Near a first-order saddle, a dimer search reverses the force component along the unstable mode, so that small steps shrink every component of the displacement. With the axis aligned, a step of parameter $\alpha$ multiplies the component along a mode of curvature $\lambda$ by $1-\alpha|\lambda|$. The three curvatures below belong to the saddle of a toy model of hydrogen transfer, with round-number parameters not fitted to any real surface. The mode at 3534 eV/nm² is the unstable one; the other two are stable. All answers hold in the harmonic region around the saddle.

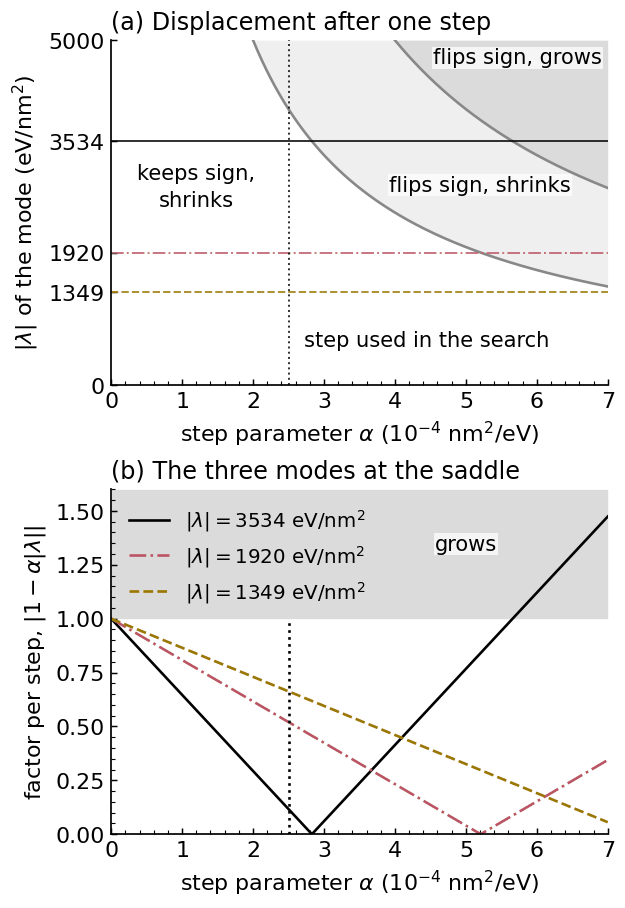

**1. How many steps does the search need, late on, for each further decimal digit in the position of the saddle?**

Follow the dotted line in panel (b) up to the highest of the three curves. That mode outlives the others and sets the final rate. Its factor is about 0.66, so one digit costs

$$\frac{\ln 10}{-\ln 0.66}\approx 5.5\ \text{steps}.$$

The unstable mode is almost irrelevant to this count: its factor at the same $\alpha$ is only about 0.12.

**2. Which constant $\alpha$ would be best, and what would it save?**

At each $\alpha$ only the highest curve matters, so look for the lowest point of the upper envelope. It lies where the rising black branch meets the falling dashed line; the salmon curve is already well below. The abscissa of that crossing is the step sought, and its height is about 0.45. A digit now costs

$$\frac{\ln 10}{-\ln 0.45}\approx 2.9\ \text{steps},$$

roughly half the previous number. The middle curvature has no influence on this optimum: equating the two extreme factors gives $\alpha=2/(|\lambda|_{\max}+|\lambda|_{\min})$.

**3. At that best step, would a log of energies and force norms reveal on which side of the saddle each iterate lies?**

Carry the abscissa of the crossing up to panel (a). There the black horizontal line is in the light grey region, while the other two are still in the white one. The component along the unstable mode therefore changes sign at every step, and the iterates alternate between the reactant and product sides.

The log hides this. Once the middle mode has died away, the two surviving components shrink by the same magnitude, so the force norm falls smoothly by 0.45 per step. The energy relative to the saddle,

$$E-E_*=\tfrac12\sum_i\lambda_i d_i^2,$$

contains only squares of the displacements $d_i$. It falls by $0.45^2\approx0.20$ per step and keeps its sign. To see the alternation, one must project successive displacements or forces on a consistently oriented axis.

**4. Can a step that would diverge if repeated make the search faster still?**

Yes, if it alternates with a step that removes the component it would amplify. Take the first step at the zero of the black curve, $\alpha\approx2.8$ in the units of the axis. The dashed and salmon factors there are about 0.62 and 0.46. Take the second where those two curves cross, near $\alpha=6.1$. Both factors are then about 0.17, but the black curve is in the band marked "grows", at about 1.15.

Over the pair, the factors multiply:

| Mode | Factor after two steps |
|---|---:|
| black | $0\times1.15=0$ |
| salmon | $0.46\times0.17\approx0.08$ |
| dashed | $0.62\times0.17\approx0.11$ |

The worst factor is 0.11, against 0.20 for two steps at the best constant $\alpha$. A digit now costs about

$$\frac{2\ln10}{-\ln0.11}\approx2.1\ \text{steps}.$$

The zero need not be hit exactly. Missing it by 0.2 on the axis leaves a black factor of about 0.07, which the second step raises only to 0.08. The dimer already supplies the estimate needed for the first step, $\alpha=1/|C|$, where $C$ is the curvature measured along its axis. Taking this step first also keeps the unstable component small before the other step amplifies it, which helps to keep the search within the harmonic region.